# Choosing a repeat cell for a wave in a crystal

To compute a vibration in a crystal, one usually repeats a finite block of it, a supercell, and the wave has to match itself from block to block. Here two candidate blocks, A and B, lie on a two-dimensional lattice with primitive steps $a_1$ and $a_2$. The pair $q=(q_1,q_2)$ says how many periods the wave advances per step in each direction. The drawing is exact geometry, and these are the observations in the order I would make them.

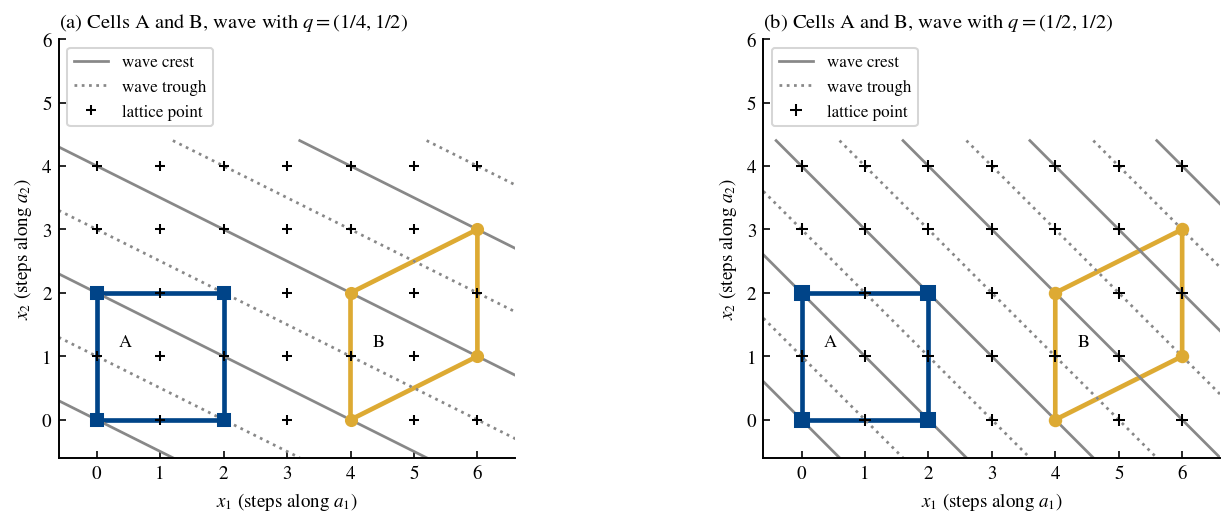

**1. A and B are the same size.**
Each has vertical sides two steps long, set two steps apart. Slanting the other pair of sides leaves the area unchanged, so each holds four primitive cells. With the same atoms in each primitive cell, the two blocks also contain equally many atoms. Any preference between them must come from the wave.

**2. In panel (a), the corners settle the matter.**
Check the type of grey line under each corner. B's four corners agree with one another; A's left pair disagrees with its right pair. The corners of a block are the same point once the block is repeated, so the wave must have the same phase at all of them. B can carry this wave and A cannot.

**3. B's slant repairs a phase.**
Start at B's lower left corner and go two steps right along the bottom row. You land on the opposite kind of line, half a period out. One step up adds $q_2=1/2$, the missing half:

$$2\cdot\tfrac14+1\cdot\tfrac12=1 .$$

Neither direction completes a period by itself, but the slanted side does.

**4. Without a slant, the block must be twice as large.**
Still in panel (a), count the steps from one solid line to the next along the bottom row, then do the same up the column at $x_1=0$. These are the sides of the smallest upright rectangle that fits, and their product is twice the size of B. Call this block C; it is not drawn.

**5. B has no room to shrink.**
Look at the lattice points inside B and along its sides in panel (a), leaving out the corners. None lies on a solid line. If one did, it could serve as a corner of a smaller block. In fact, B's four primitive cells sample four different phases, a quarter period apart, and a smaller block would have to leave one out.

**6. In panel (b), the verdict reverses.**
Repeat the corner test. A now passes, and B fails along its slanted sides. The reason is the same step up that helped before. With $q_1=1/2$, two steps right already complete a period, and the extra step adds an unwanted half. A slant is matched to a particular wave; it is not a general improvement.

**7. A is larger than this one wave needs.**
Find the lattice point at the centre of A in panel (b) and see which line runs through it. That point has the same phase as the corners, so a block with sides $(1,1)$ and $(0,2)$ also fits, with only two primitive cells. The case for A must therefore rest on something other than this single wave.

**8. That something is the other waves A carries.**
A block of $N$ primitive cells admits exactly $N$ distinct waves, counting the uniform one. The two blocks spend their four places differently:

- A: $(0,0)$, $(1/2,0)$, $(0,1/2)$, $(1/2,1/2)$
- B: $(0,0)$, $(1/4,1/2)$, $(1/2,0)$, $(3/4,1/2)$

A collects every wave that alternates or stays constant along each direction. B collects the multiples of the wave in panel (a), with whole periods per step dropped. They share two entries, so a calculation in B also supplies one of A's alternating waves.

**9. C carries both drawn waves, and nothing smaller does.**
Start a block at the origin: each of its corners must lie on a solid line in both panels. A step up advances both waves equally, by half a period. A step right advances them by a quarter and a half, so they drift a quarter period apart. Both can be at a crest only after a multiple of four steps right, and the number of steps up must then be even. The smallest block with such corners is C.

**10. The best block depends on the question.**

| Block | Primitive cells | Best when you need |
|---|---:|---|
| A | 4 | all the alternating waves from one block |
| B | 4 | the wave in panel (a) at the least size |
| C | 8 | both drawn waves present at once |

The last case arises when one asks how two distortions influence each other: they must then share a block. If the waves can be treated separately, as in a harmonic calculation, the two drawn waves need only B and the two-cell block of observation 7. Each block needs the same set of atomic displacements, those of one primitive cell, so the choice turns on computing time. If that grows as the cube of block size, the small pair costs $4^3+2^3=72$ units against $8^3=512$ for C. Even if it grows only in proportion to size, the pair wins, $4+2=6$ against 8. For these two waves, C earns its size only when they must meet.